\section*{Average glass transition of a resist film with two interfaces}

\subsection*{Geometry and premises}

Consider a flat, laterally uniform resist film of thickness $h$ on a rigid substrate. The depth $z$ is measured downward from the free surface, so the free surface lies at $z=0$ and the substrate at $z=h$. Temperatures are in kelvin, and a negative shift means a glass transition below that of the bulk. The model rests on four premises.

\begin{enumerate}
\item \textbf{Local transition.} Each thin slice of the film, between $z$ and $z+dz$, has its own glass-transition temperature $T_g(z)$. Without interfaces every slice would have the bulk value $T_{\mathrm{bulk}}$. The local and bulk values refer to the same composition and the same thermal history.

\item \textbf{Exponential interface effects.} The free surface lowers the local value by $A\,e^{-z/\xi}$, and the substrate raises it by $B\,e^{-(h-z)/\xi}$. The amplitudes $A$ and $B$ are positive temperature differences, and $\xi$ is a positive decay length shared by both interfaces. The three parameters are independent of $h$ and of temperature.

\item \textbf{Additivity.} The two effects add, and neither interface alters the effect of the other.

\item \textbf{Slice-by-slice expansion.} Each slice changes its thickness continuously with temperature and independently of its neighbours. Per unit of reference thickness, it expands at a constant rate $\alpha_g$ below its local transition and at a larger constant rate $\alpha_l$ above it. Both rates are the same for all slices. The reference thicknesses, and hence $z$ and $h$, are those at a temperature $T_0$ below every local transition.
\end{enumerate}

The first three premises give the profile
\begin{equation}
T_g(z)=T_{\mathrm{bulk}}-A\,e^{-z/\xi}+B\,e^{-(h-z)/\xi},
\qquad 0\le z\le h .
\label{eq:profile}
\end{equation}
Each exponent contains the distance to the interface concerned: $z$ for the free surface and $h-z$ for the substrate.

To assign one transition temperature to the whole film, we adopt the following definition. Take the total thickness as a function of temperature, extend its low-temperature and high-temperature straight parts, and call the temperature at which they cross the glass transition of the film.

\subsection*{Step 1: the film transition is the thickness average}

Write $\Delta\alpha=\alpha_l-\alpha_g>0$. By the fourth premise, a slice of reference thickness $dz$ has at temperature $T$ the thickness
\begin{equation}
dH=\Bigl[1+\alpha_g\,(T-T_0)+\Delta\alpha\,\max\bigl(T-T_g(z),\,0\bigr)\Bigr]\,dz .
\label{eq:slice}
\end{equation}
The bracket equals 1 at $T_0$, has slope $\alpha_g$ below $T_g(z)$, has slope $\alpha_g+\Delta\alpha=\alpha_l$ above it, and is continuous at $T_g(z)$, as the premise requires. The slices are stacked, so their thicknesses add:
\begin{equation}
H(T)=h\bigl[1+\alpha_g\,(T-T_0)\bigr]
+\Delta\alpha\int_0^h \max\bigl(T-T_g(z),\,0\bigr)\,dz .
\label{eq:total}
\end{equation}

When $T$ lies below every local transition, the integrand vanishes and the thickness follows the glass line
\begin{equation}
H_g(T)=h\bigl[1+\alpha_g\,(T-T_0)\bigr].
\label{eq:glass}
\end{equation}
When $T$ lies above every local transition, the integrand is $T-T_g(z)$ throughout the film, and the thickness follows the liquid line
\begin{equation}
H_l(T)=H_g(T)+\Delta\alpha\,h\,\bigl(T-\langle T_g\rangle\bigr),
\label{eq:liquid}
\end{equation}
where angle brackets denote the thickness average,
\begin{equation}
\langle T_g\rangle=\frac{1}{h}\int_0^h T_g(z)\,dz .
\label{eq:average}
\end{equation}
Because $\Delta\alpha\,h$ is not zero, the lines \eqref{eq:glass} and \eqref{eq:liquid} cross at the single temperature $T=\langle T_g\rangle$. The film transition is therefore the thickness average of the local transition, whatever the values of the two expansion rates. All depths carry equal weight because all slices have the same $\Delta\alpha$.

\subsection*{Step 2: averaging the profile}

Insert the profile \eqref{eq:profile} into the average \eqref{eq:average}. Integration is linear and the average of a constant is that constant, so
\begin{equation}
\langle T_g\rangle=T_{\mathrm{bulk}}
-\frac{A}{h}\int_0^h e^{-z/\xi}\,dz
+\frac{B}{h}\int_0^h e^{-(h-z)/\xi}\,dz .
\label{eq:split}
\end{equation}
The free-surface integral follows from the antiderivative $-\xi e^{-z/\xi}$:
\begin{equation}
\int_0^h e^{-z/\xi}\,dz
=\Bigl[-\xi\,e^{-z/\xi}\Bigr]_0^h
=\xi\bigl(1-e^{-h/\xi}\bigr).
\label{eq:top}
\end{equation}
For the substrate integral, use the height above the substrate, $y=h-z$. Then $dz=-dy$, and the limits $z=0$ and $z=h$ become $y=h$ and $y=0$. Reversing the limits absorbs the minus sign:
\begin{equation}
\int_0^h e^{-(h-z)/\xi}\,dz
=\int_0^h e^{-y/\xi}\,dy
=\xi\bigl(1-e^{-h/\xi}\bigr).
\label{eq:bottom}
\end{equation}
The two integrals are equal, since the two exponentials are mirror images about the midplane. Substituting \eqref{eq:top} and \eqref{eq:bottom} into \eqref{eq:split} and collecting the common factor gives the result:
\begin{equation}
\boxed{\;\langle T_g\rangle=T_{\mathrm{bulk}}-(A-B)\,\frac{\xi}{h}\,\Bigl[1-e^{-h/\xi}\Bigr]\;}
\label{eq:result}
\end{equation}
No expansion in $\xi/h$ was made. Equation~\eqref{eq:result} is the thickness average at any $h$ for which the first three premises hold, and the fourth premise makes it the crossing temperature of the expansion lines.

\subsection*{Step 3: dependence on thickness}

Introduce the reduced thickness $u=h/\xi$ and the shift $\Delta T_g=\langle T_g\rangle-T_{\mathrm{bulk}}$. The result separates into an interface factor and a geometric factor:
\begin{equation}
\Delta T_g=-(A-B)\,f(u),
\qquad
f(u)=\frac{1-e^{-u}}{u}=\int_0^1 e^{-us}\,ds ,
\label{eq:f}
\end{equation}
where $s=z/h$ is the fractional depth. For $u>0$ and $s>0$ the integrand lies between 0 and 1, so $0<f<1$. Differentiating under the integral gives
\begin{equation}
f'(u)=-\int_0^1 s\,e^{-us}\,ds<0 .
\label{eq:slope}
\end{equation}
The sign of the shift is thus set by $A-B$. The film transition lies below the bulk value if $A>B$, above it if $A<B$, and equals it at every thickness if $A=B$. For $A\ne B$ the magnitude of the shift grows steadily as the film is thinned, and it stays below $|A-B|$.

\paragraph{Strong confinement, $h\ll\xi$.} Expanding the exponential in \eqref{eq:f} gives
\begin{equation}
\Delta T_g=-(A-B)\Bigl[1-\frac{u}{2}+\frac{u^2}{6}-\cdots\Bigr].
\label{eq:thin}
\end{equation}
As $u\to0$, every slice feels both interfaces at full strength, and the model's shift tends to the finite value $-(A-B)$.

\paragraph{Weak confinement, $h\gg\xi$.} Dropping $e^{-u}$ in \eqref{eq:f} leaves an inverse-thickness law,
\begin{equation}
\Delta T_g^{\mathrm{weak}}=-\frac{(A-B)\,\xi}{h}.
\label{eq:weak}
\end{equation}
For $A\ne B$ its relative error follows by division:
\begin{equation}
\frac{\Delta T_g^{\mathrm{weak}}-\Delta T_g}{\Delta T_g}
=\frac{1}{1-e^{-u}}-1=\frac{1}{e^{u}-1}.
\label{eq:error}
\end{equation}
The error falls exponentially with thickness, whereas the shift itself falls as $1/h$. The slow decay arises because the interfaces contribute the fixed amounts $-A\xi$ and $+B\xi$ to the integral of the profile, and averaging divides these by $h$. In this regime a plot of $\langle T_g\rangle$ against $1/h$ is a straight line with intercept $T_{\mathrm{bulk}}$ and slope $-(A-B)\xi$. Such a plot determines the product $(A-B)\xi$ and does not separate its factors.

Since $f(u)<1/u$, the weak-confinement law also bounds the magnitude of the true shift. A sufficient condition for keeping $|\Delta T_g|$ within a tolerance $\varepsilon$ is therefore
\begin{equation}
h\ge h_\varepsilon=\frac{|A-B|\,\xi}{\varepsilon}.
\label{eq:tolerance}
\end{equation}

\paragraph{Role of the shared decay length.} If the second premise is relaxed so that the free surface has a decay length $\xi_A$ and the substrate a decay length $\xi_B$, the integrals \eqref{eq:top} and \eqref{eq:bottom} apply separately and give
\begin{equation}
\Delta T_g=-A\,f(h/\xi_A)+B\,f(h/\xi_B).
\label{eq:unequal}
\end{equation}
The numerator of \eqref{eq:weak} then becomes $A\xi_A-B\xi_B$. The common factor $A-B$ in \eqref{eq:result} is thus a consequence of $\xi_A=\xi_B$, which we assume again from here on.

\subsection*{Step 4: the spread behind the average}

The average depends on the difference $A-B$, but the two amplitudes reinforce each other in the gradient of the profile:
\begin{equation}
\frac{dT_g}{dz}=\frac{A}{\xi}\,e^{-z/\xi}+\frac{B}{\xi}\,e^{-(h-z)/\xi}>0 .
\label{eq:gradient}
\end{equation}
The local transition therefore rises steadily from the free surface to the substrate, over the range
\begin{equation}
T_g(h)-T_g(0)=(A+B)\bigl(1-e^{-u}\bigr).
\label{eq:range}
\end{equation}
A film with $A=B$ has no average shift and still has this nonzero range of local transitions.

To obtain the variance over depth, square the local shift $T_g(z)-T_{\mathrm{bulk}}$:
\begin{equation}
\bigl(T_g(z)-T_{\mathrm{bulk}}\bigr)^2
=A^2e^{-2z/\xi}+B^2e^{-2(h-z)/\xi}-2AB\,e^{-u}.
\label{eq:square}
\end{equation}
The cross term is independent of $z$, because the distances to the two interfaces sum to $h$. The other two terms have the decay length $\xi/2$, so each of their exponentials averages to $f(2u)$. Subtracting the square of the mean shift gives
\begin{equation}
\sigma^2=(A^2+B^2)\,f(2u)-2AB\,e^{-u}-(A-B)^2f(u)^2 .
\label{eq:variance}
\end{equation}

Now hold the film at a uniform bake temperature $T_{\mathrm{bake}}$ between $T_g(0)$ and $T_g(h)$. By \eqref{eq:gradient} there is one depth $z_*$ at which $T_g(z_*)=T_{\mathrm{bake}}$. The material between the free surface and $z_*$ is above its local transition, and the material below that depth is glassy. Put $D=T_{\mathrm{bulk}}-T_{\mathrm{bake}}$ and $q=e^{-z_*/\xi}$. The profile \eqref{eq:profile} gives $Aq-Be^{-u}/q=D$, and multiplying by $q$ yields
\begin{equation}
Aq^2-Dq-B\,e^{-u}=0 .
\label{eq:quadratic}
\end{equation}
The product of the roots, $-Be^{-u}/A$, is negative, so one root is positive and one is negative. An exponential is positive, which selects the positive root and gives
\begin{equation}
z_*=\xi\,\ln\frac{2A}{D+\sqrt{D^2+4AB\,e^{-u}}}.
\label{eq:depth}
\end{equation}

\subsection*{Numerical illustration: a 100 nm film of 193 nm resist}

Take a model resist film for 193 nm lithography with a thickness of 100 nm; the exposure wavelength does not enter the formulas. Assume a bulk transition of 420 K, a free-surface amplitude $A$ of 40 K, a substrate amplitude $B$ of 15 K and a decay length $\xi$ of 5 nm. These four values are assumed parameters, and the results below belong to this model film.

The reduced thickness $u$ is 20, and the geometric factor $f(u)$ is 0.0500. The free surface lowers the average by 2.00 K and the substrate raises it by 0.750 K. By \eqref{eq:result}, the film transition lies 1.25 K below the bulk value, at 418.75 K. The relative error \eqref{eq:error} of the inverse-thickness law is 2.1 × 10⁻⁹, which places the film in the weak-confinement regime. For a tolerance of 2 K, condition \eqref{eq:tolerance} asks for a thickness of at least 62.5 nm, and the film meets it.

The thickness $h$ is varied in the figure, which shows $|\Delta T_g|$ on logarithmic axes with $A$ held at 40 K, $B$ at 15 K and $\xi$ at 5 nm. For $h\gg\xi$ the full result \eqref{eq:result} merges with the inverse-thickness law \eqref{eq:weak}, and both fall below the tolerance of 2 K at about 62.5 nm. As the film is thinned to a few decay lengths and less, the full result bends away and levels off toward $A-B$, or 25 K, while the inverse-thickness law grows without bound.

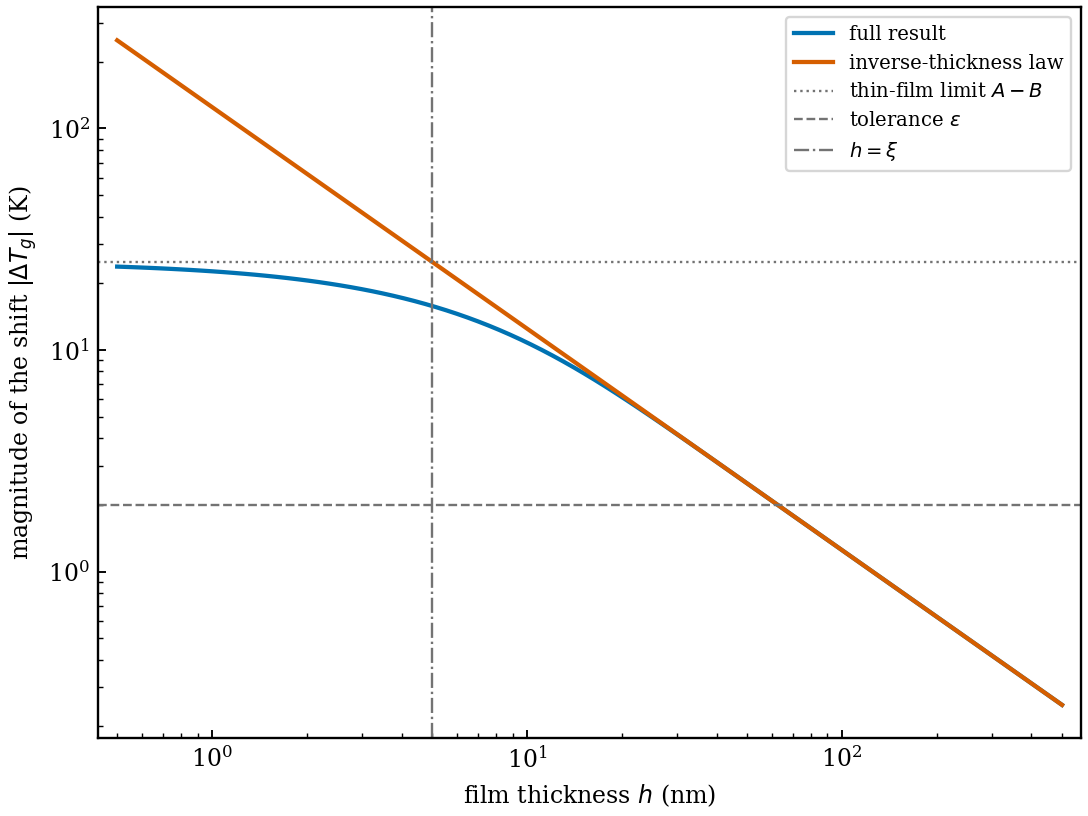

The expansion lines give the same transition. Assume rates $\alpha_g$ of 0.0002 and $\alpha_l$ of 0.0006 per kelvin, and take $T_0$ as 300 K. Integrating \eqref{eq:total} numerically gives thicknesses of 100.00 nm at 300 K and 101.00 nm at 350 K on the glass line. On the liquid line it gives 104.85 nm at 460 K and 107.25 nm at 500 K. The straight lines through these two pairs of points cross at 418.75 K.

The local transition runs from 380.0 K at the free surface to 435.0 K at the substrate. Its standard deviation over depth, from \eqref{eq:variance}, is 6.64 K, or 5.3 times the magnitude of the average shift. A bake at 400 K is 18.75 K below the film transition, yet by \eqref{eq:depth} it takes the top 3.47 nm, or 3.47\,\% of the thickness, above its local transition while the rest of the film stays glassy.